# Ridge analysis: the best point at a fixed radius

**Lecturer:** Two coded factors of an oxide etch, pressure $x_1$ and bias power $x_2$, are each measured from the centre of a design in units of a chosen step. The response is the selectivity $S$, the SiO2 etch rate divided by the silicon etch rate. A fitted quadratic puts its maximum outside the ball of tested settings. We want the best setting that stays inside the ball.

**Student:** The fit has a maximum. Why not go there?

**Lecturer:** Because the premise of the problem is that only tested settings are allowed. So we first fix the distance $R$ from the centre and maximise on that sphere. For $k\ge 2$ factors write

$$f(x)=b_0+x'b+x'Bx,\qquad |x|=R>0,$$

with real coefficients and $B$ symmetric. The diagonal of $B$ holds the pure quadratic coefficients, and each off-diagonal entry is half the cross-term coefficient. Let $\lambda_{\max}$ be the largest eigenvalue of $B$. A point on the sphere is stationary if the derivative of $f$ vanishes along every smooth curve on the sphere through it. The result has three parts.

1. A point $x$ on the sphere is stationary exactly when some real $\mu$ satisfies $(B-\mu I)x=-b/2$.
2. If $\mu>\lambda_{\max}$, that $x$ is the unique global maximum of $f$ on its sphere.
3. If $b\neq 0$, the radius $R(\mu)=|x(\mu)|$ decreases strictly as $\mu$ increases above $\lambda_{\max}$.

**Student:** I'll want that proved twice, by methods that don't lean on each other.

## First derivation: a multiplier and a completed square

**Lecturer:** The constraint is $x'x-R^2=0$. Its gradient $2x$ is nonzero on the sphere because $R>0$, so Lagrange's multiplier theorem applies: at a stationary point the gradient of $f$ is a multiple of $2x$. Call the multiple $\mu$:

$$b+2Bx=2\mu x\quad\Longleftrightarrow\quad (B-\mu I)x=-\tfrac12 b .$$

Conversely, if this equation holds, the gradient of $f$ is parallel to $x$. Every tangent of the sphere at $x$ is perpendicular to $x$, so $f$ has zero derivative along it. That is part 1.

**Student:** A stationary point could be a minimum or a saddle. A second-derivative test would give you a local maximum at best.

**Lecturer:** So we use no local test. Let $M=\mu I-B$, so that the stationary equation reads $Mx=b/2$. Take any point $y$ at all, on the sphere or off it, and put $d=y-x$. Then

$$f(y)-\mu\,y'y=b_0+b'y-y'My .$$

Insert $y=x+d$ and use the symmetry of $M$:

$$f(y)-\mu\,y'y=\big[f(x)-\mu\,x'x\big]+d'(b-2Mx)-d'Md .$$

The middle term is zero by the stationary equation. What remains is

$$f(y)-f(x)=\mu\left(|y|^2-|x|^2\right)-d'Md. \tag{1}$$

**Student:** And on the sphere the first term drops out.

**Lecturer:** Yes, since $|y|=|x|=R$. For $\mu>\lambda_{\max}$ the bound $d'Bd\le\lambda_{\max}\,d'd$ gives $d'Md\ge(\mu-\lambda_{\max})\,d'd$, which is positive unless $d=0$. Hence $f(y)<f(x)$ for every other point $y$ of the sphere. That is part 2, and it compares $x$ with the whole sphere, not with its neighbours.

**Student:** Part 3 still needs a derivative of $R$ with respect to $\mu$.

**Lecturer:** It doesn't. Take $\lambda_{\max}<\mu_1<\mu_2$, with solutions $x_1,x_2$, radii $R_1,R_2$ and matrices $M_1,M_2$. Put $d=x_2-x_1$. Use (1) twice, once from each solution:

$$f(x_2)-f(x_1)=\mu_1(R_2^2-R_1^2)-d'M_1d,$$

$$f(x_1)-f(x_2)=\mu_2(R_1^2-R_2^2)-d'M_2d .$$

The left sides cancel on addition, so

$$(\mu_2-\mu_1)(R_1^2-R_2^2)=d'(M_1+M_2)d. \tag{2}$$

Both matrices are positive definite. The right side is therefore positive if $d\ne0$, and then $R_1>R_2$.

**Student:** What stops $d$ from being zero?

**Lecturer:** If $x_1=x_2=x$, then $M_1x=M_2x=b/2$. Subtracting gives $(\mu_2-\mu_1)x=0$, so $x=0$, and then $b=2M_1x=0$. The condition $b\neq0$ rules that out, which proves part 3.

## Second derivation: rotations and a contest between stationary points

**Student:** Now without the multiplier theorem and without equation (1).

**Lecturer:** By the spectral theorem $B$ has orthonormal eigenvectors $v_i$ with eigenvalues $\lambda_i$. Write $x=\sum_i z_iv_i$ and $\beta_i=v_i'b$. Lengths are unchanged, and

$$f=b_0+\sum_i\left(\beta_iz_i+\lambda_iz_i^2\right),\qquad \sum_i z_i^2=R^2 .$$

Let $g_i=\beta_i+2\lambda_iz_i$ be the derivative of $f$ with respect to $z_i$. Rotate the point in the plane of coordinates $i$ and $j$ by an angle $\theta$:

$$z_i\to z_i\cos\theta-z_j\sin\theta,\qquad z_j\to z_i\sin\theta+z_j\cos\theta .$$

This curve stays on the sphere. At a stationary point the derivative of $f$ at $\theta=0$ vanishes:

$$z_ig_j-z_jg_i=0\quad\text{for every pair } i,j .$$

**Student:** Those are many equations, and I see no $\mu$ in them.

**Lecturer:** Since $R>0$, some coordinate $z_m$ is nonzero. Define $\mu=g_m/(2z_m)$. The equation for the pair $m,j$ then gives $g_j=2\mu z_j$ for every $j$, which is

$$(\lambda_j-\mu)z_j=-\tfrac12\beta_j. \tag{3}$$

In the original coordinates this is $(B-\mu I)x=-b/2$. In the other direction, (3) gives $g_j=2\mu z_j$. Along any curve on the sphere the derivative of $f$ is then $\sum_j g_j\dot z_j=2\mu\sum_j z_j\dot z_j$, which is zero because $\sum_j z_j^2$ is constant. Part 1 is proved again.

**Student:** In the first derivation the maximum came before the monotonic radius. Same order here?

**Lecturer:** The reverse. For $\mu>\lambda_{\max}$ no factor $\lambda_j-\mu$ is zero, so (3) has one solution, and its radius obeys

$$R^2(\mu)=\sum_i\frac{\beta_i^2}{4(\mu-\lambda_i)^2}. \tag{4}$$

Each term with $\beta_i\ne0$ decreases strictly as $\mu$ grows, and $b\ne0$ guarantees at least one such term. That is part 3.

**Student:** You still have to show that the solution with large $\mu$ beats every other point.

**Lecturer:** Let it compete with other stationary points first. Let $z$ with $\mu$ and $w$ with $\nu$ both satisfy (3) on the same sphere. Multiply the equation for $z_i$ by $z_i$ and sum:

$$\sum_i\lambda_iz_i^2=\mu R^2-\tfrac12\sum_i\beta_iz_i,\qquad\text{so}\qquad f(z)=b_0+\tfrac12\sum_i\beta_iz_i+\mu R^2 .$$

The same holds for $w$ with $\nu$. Next multiply the equation for $z_i$ by $w_i$, the equation for $w_i$ by $z_i$, subtract and sum:

$$(\nu-\mu)\sum_iz_iw_i=\tfrac12\sum_i\beta_i(z_i-w_i).$$

Put this into the difference of the two values:

$$f(z)-f(w)=(\mu-\nu)\Big(R^2-\sum_iz_iw_i\Big)=\tfrac12(\mu-\nu)\,|z-w|^2. \tag{5}$$

The last step uses $|z-w|^2=2R^2-2\sum_i z_iw_i$.

**Student:** So of two distinct stationary points on one sphere, the one with the larger $\mu$ has the larger response. But a point that isn't stationary could still beat both.

**Lecturer:** It can't be the best. The sphere is closed and bounded and $f$ is continuous, so a global maximum exists at some $w$. The derivative of $f$ vanishes there along every smooth curve on the sphere, so $w$ satisfies (3) with some $\nu$. Let $z$ be our solution with $\mu>\lambda_{\max}$, and suppose $w\neq z$. There are three cases.

- $\nu=\mu$: then (3) has one solution, so $w=z$, a contradiction.
- $\nu\ne\mu$ with $\nu>\lambda_{\max}$: then part 3 gives the two points different radii, a contradiction.
- $\nu\le\lambda_{\max}<\mu$: then (5) gives $f(z)>f(w)$, so $w$ is not a maximum, a contradiction.

Hence $w=z$, and part 2 is proved.

**Student:** The second case used part 3, which needs $b\neq0$. Part 2 never mentioned that.

**Lecturer:** It follows. If $b=0$ and $\mu>\lambda_{\max}$, equation (3) forces $z=0$, which contradicts $R>0$.

## What each route assumes

**Student:** Then list what each one rests on.

**Lecturer:** Both take $B$ real and symmetric, $R>0$ and $k\ge2$. Beyond that:

| Step | First derivation | Second derivation |
|---|---|---|
| Stationary equation | Lagrange's theorem, with nonzero constraint gradient | Chain rule along plane rotations |
| Global maximum | The bound $d'Bd\le\lambda_{\max}d'd$ | Existence of a maximum on a closed bounded set, part 3, and (5) |
| Monotonic radius | Equation (1) used twice, $b\ne0$ | Full eigenvector basis, $b\neq0$ |

The first route doesn't need to know beforehand that a maximum exists, because (1) exhibits it. The second route does.

**Student:** Does either one promise a solution with $\mu>\lambda_{\max}$ at every radius?

**Lecturer:** No, and the result doesn't claim it. By (4), $R\to0$ as $\mu\to\infty$. As $\mu$ falls to $\lambda_{\max}$, $R$ grows without bound if $b$ has a component in the eigenspace of $\lambda_{\max}$. If it has none, $R$ stays below a finite limit, and spheres at or beyond that limit have no such solution.

## Back to the etch

**Student:** Then show me that it matters for the selectivity.

**Lecturer:** Take a model fit with assumed coefficients: $b_0=8$, $b=(2.1,\,1.2)$, $B_{11}=-0.9$, $B_{22}=-0.5$ and $B_{12}=B_{21}=0.3$. The tested region is $|x|\le R_t$ with $R_t=1$. The eigenvalues of $B$ are −1.06 and −0.339. Both are negative, so the fit has a maximum, at

$$x_s=-\tfrac12B^{-1}b .$$

Its coordinates are (1.96, 2.38) and its radius is $R_s=$ 3.08, outside the tested region.

**Student:** How do you know the sphere $|x|=R_t$ has a solution with $\mu>\lambda_{\max}$?

**Lecturer:** At $\mu=0$, which lies above $\lambda_{\max}$ here, the solution is $x_s$ itself. As $\mu$ rises from zero, the radius falls continuously from $R_s$ towards zero. It passes $R_t$ once, at a positive $\mu$. Solving $R(\mu)=R$ at two radii, and adding the fitted maximum, gives

| $R$ | $\mu$ | $x_1$ | $x_2$ | $S$ |
|---|---|---|---|---|
| 0.500 | 1.93 | 0.403 | 0.297 | 9.083 |
| 1 | 0.756 | 0.753 | 0.658 | 9.941 |
| 3.08 | 0 | 1.96 | 2.38 | 11.48 |

**Student:** You've maximised on the edge. The best tested setting might be inside.

**Lecturer:** Go back to (1), which holds for any $y$. If $|y|\le R_t$ and $\mu>0$, the term $\mu(|y|^2-R_t^2)$ is zero or negative, and $-d'Md$ is negative unless $y=x$. So the edge solution beats every other point of the ball. In this model the best allowed selectivity is 9.941.

The plot below shows the radius $R(\mu)$ of the ridge solution for $\mu\ge0$, with the coefficients of the model fit held fixed. The curve starts at $R_s=$ 3.08 for $\mu=0$ and falls steadily, crossing the tested radius $R_t$ only once, at $\mu=$ 0.756. This multiplier is positive, as the comparison with the inside of the ball requires.

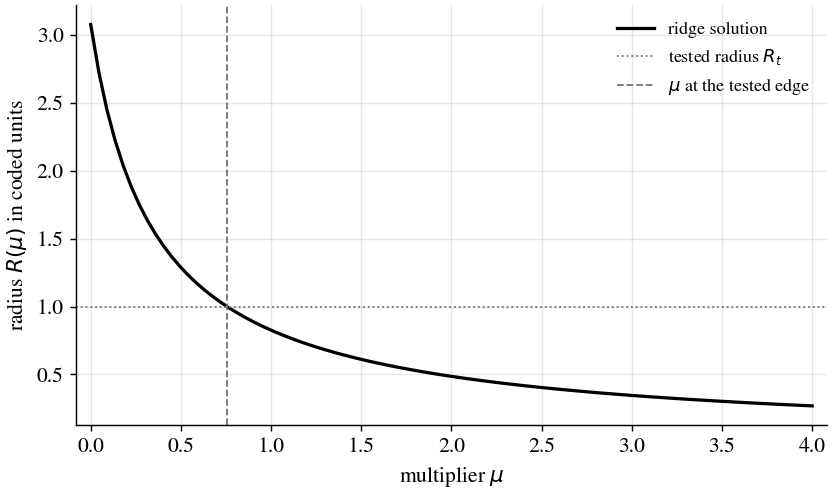

**Student:** I could have saved the work: draw the line from the centre to $x_s$ and stop at the edge.

**Lecturer:** That point has $S=$ 9.894, lower than the ridge solution by 0.047. Part 2 makes the loss certain whenever the shortened vector differs from the ridge solution, since the maximum on the sphere is unique.

**Student:** Suppose my solver returns a different root for the same radius.

**Lecturer:** On the sphere $|x|=R_t$ there is also a stationary point with $\mu=$ −1.91, below both eigenvalues. Its selectivity is 4.936. Apply part 2 to $-f$, which replaces $B$, $b$ and $\mu$ by their negatives: a solution with $\mu$ below the smallest eigenvalue is the unique global minimum. That root is the worst setting on the edge, so compare $\mu$ with the eigenvalues before accepting a root.

**Student:** Then $\mu$ is a label that sorts the roots, nothing more?

**Lecturer:** It also prices the radius. Take two ridge points with $\lambda_{\max}<\mu_1<\mu_2$, so $R_1>R_2$. The two uses of (1) that led to (2) each drop a positive quadratic term, and they leave

$$\mu_1<\frac{f(x_1)-f(x_2)}{R_1^2-R_2^2}<\mu_2 .$$

Between the first two rows of the table the quotient is 1.14, between the two values of $\mu$ listed there. Letting the two points merge, with $\mu$ continuous along the path, gives $df/d(R^2)=\mu$ for the maximum on each sphere. At the edge of the tested region the best selectivity therefore rises at the rate $2\mu R_t=$ 1.51 per unit of coded radius. The rate is positive as long as $R<R_s$ and reaches zero at the fitted maximum.